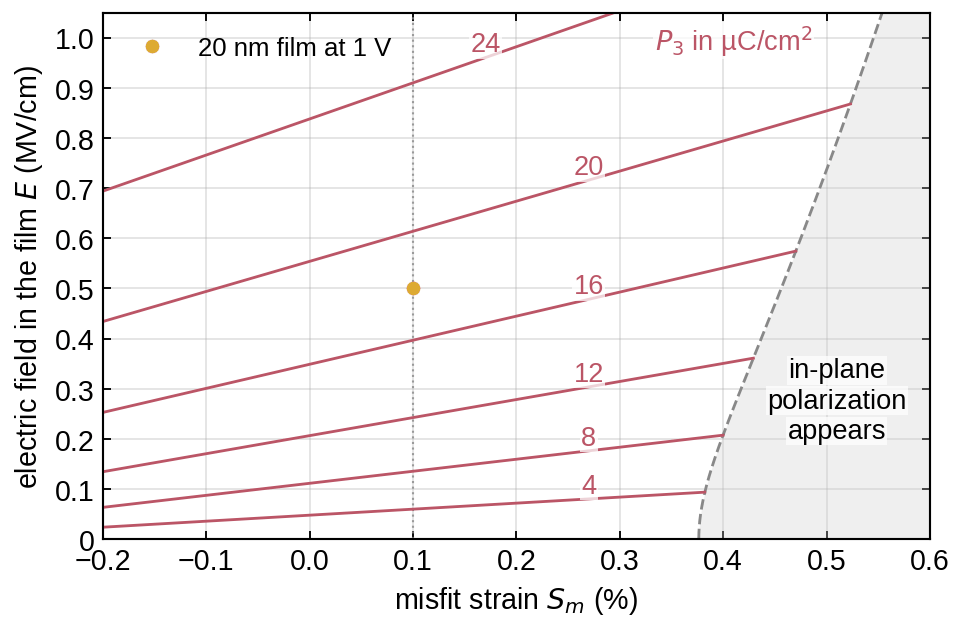

The figure is a contour map. The horizontal axis is the misfit strain $S_m$, the in-plane strain imposed by the substrate, from −0.2 % to 0.6 %; positive values mean a stretched film. The vertical axis is the electric field $E$ in the film, from 0 to 1.05 MV/cm.

Six red straight lines climb from left to right. Each joins points of equal polarization $P_3$ along the film normal, labelled 4, 8, 12, 16, 20 and 24 µC/cm² from bottom to top. Higher lines are steeper and lie farther apart. At the left edge they start between about 0.02 and 0.69 MV/cm.

A grey dashed curve starts on the bottom axis near 0.38 % strain and leans right as it rises, reaching the top near 0.55 %. The region to its right is shaded and marked "in-plane polarization appears". The five lower lines end at this curve; line 24 leaves through the top first.

A dotted vertical line stands at 0.1 % strain. It crosses line 4 at about 0.06 MV/cm, line 16 at 0.40 and line 20 at 0.61. On it, at 0.5 MV/cm, a yellow dot marks a 20 nm film at 1 V, roughly midway between lines 16 and 20.

**What it means**

The map comes from an energy model of a uniform film with ideal electrodes, using round values typical of paraelectric barium strontium titanate on silicon at 300 K. Polarizing the film along its normal makes it tend to shrink in the plane. A stretching substrate opposes this, so reaching the same $P_3$ takes more field: the lines rise. In the shaded region polarization also develops sideways, and a law for $P_3$ alone no longer holds.

The relative permittivity $\varepsilon_r$ isn't plotted, but the spacing of the lines contains it. It measures how much polarization a small extra field buys:

$$\varepsilon_r \approx 1+\frac{\Delta P_3}{\varepsilon_0\,\Delta E}$$

Take the two lines around the dot. The step in polarization is 4 µC/cm² = 0.04 C/m², and the step in field is 0.61 − 0.40 = 0.21 MV/cm = $2.1\times10^7$ V/m. Therefore

$$\varepsilon_r \approx 1+\frac{0.04}{8.85\times10^{-12}\times 2.1\times10^{7}} \approx 220 .$$

Now go down the dotted line to the bottom axis, where field and polarization are both zero. The first 4 µC/cm² costs only the field at which line 4 is crossed. Put that field into the same formula: the permittivity comes out about three and a half times as large. Wide spacing means a stiff response, so this capacitor stores less additional charge per extra volt the harder it is already driven.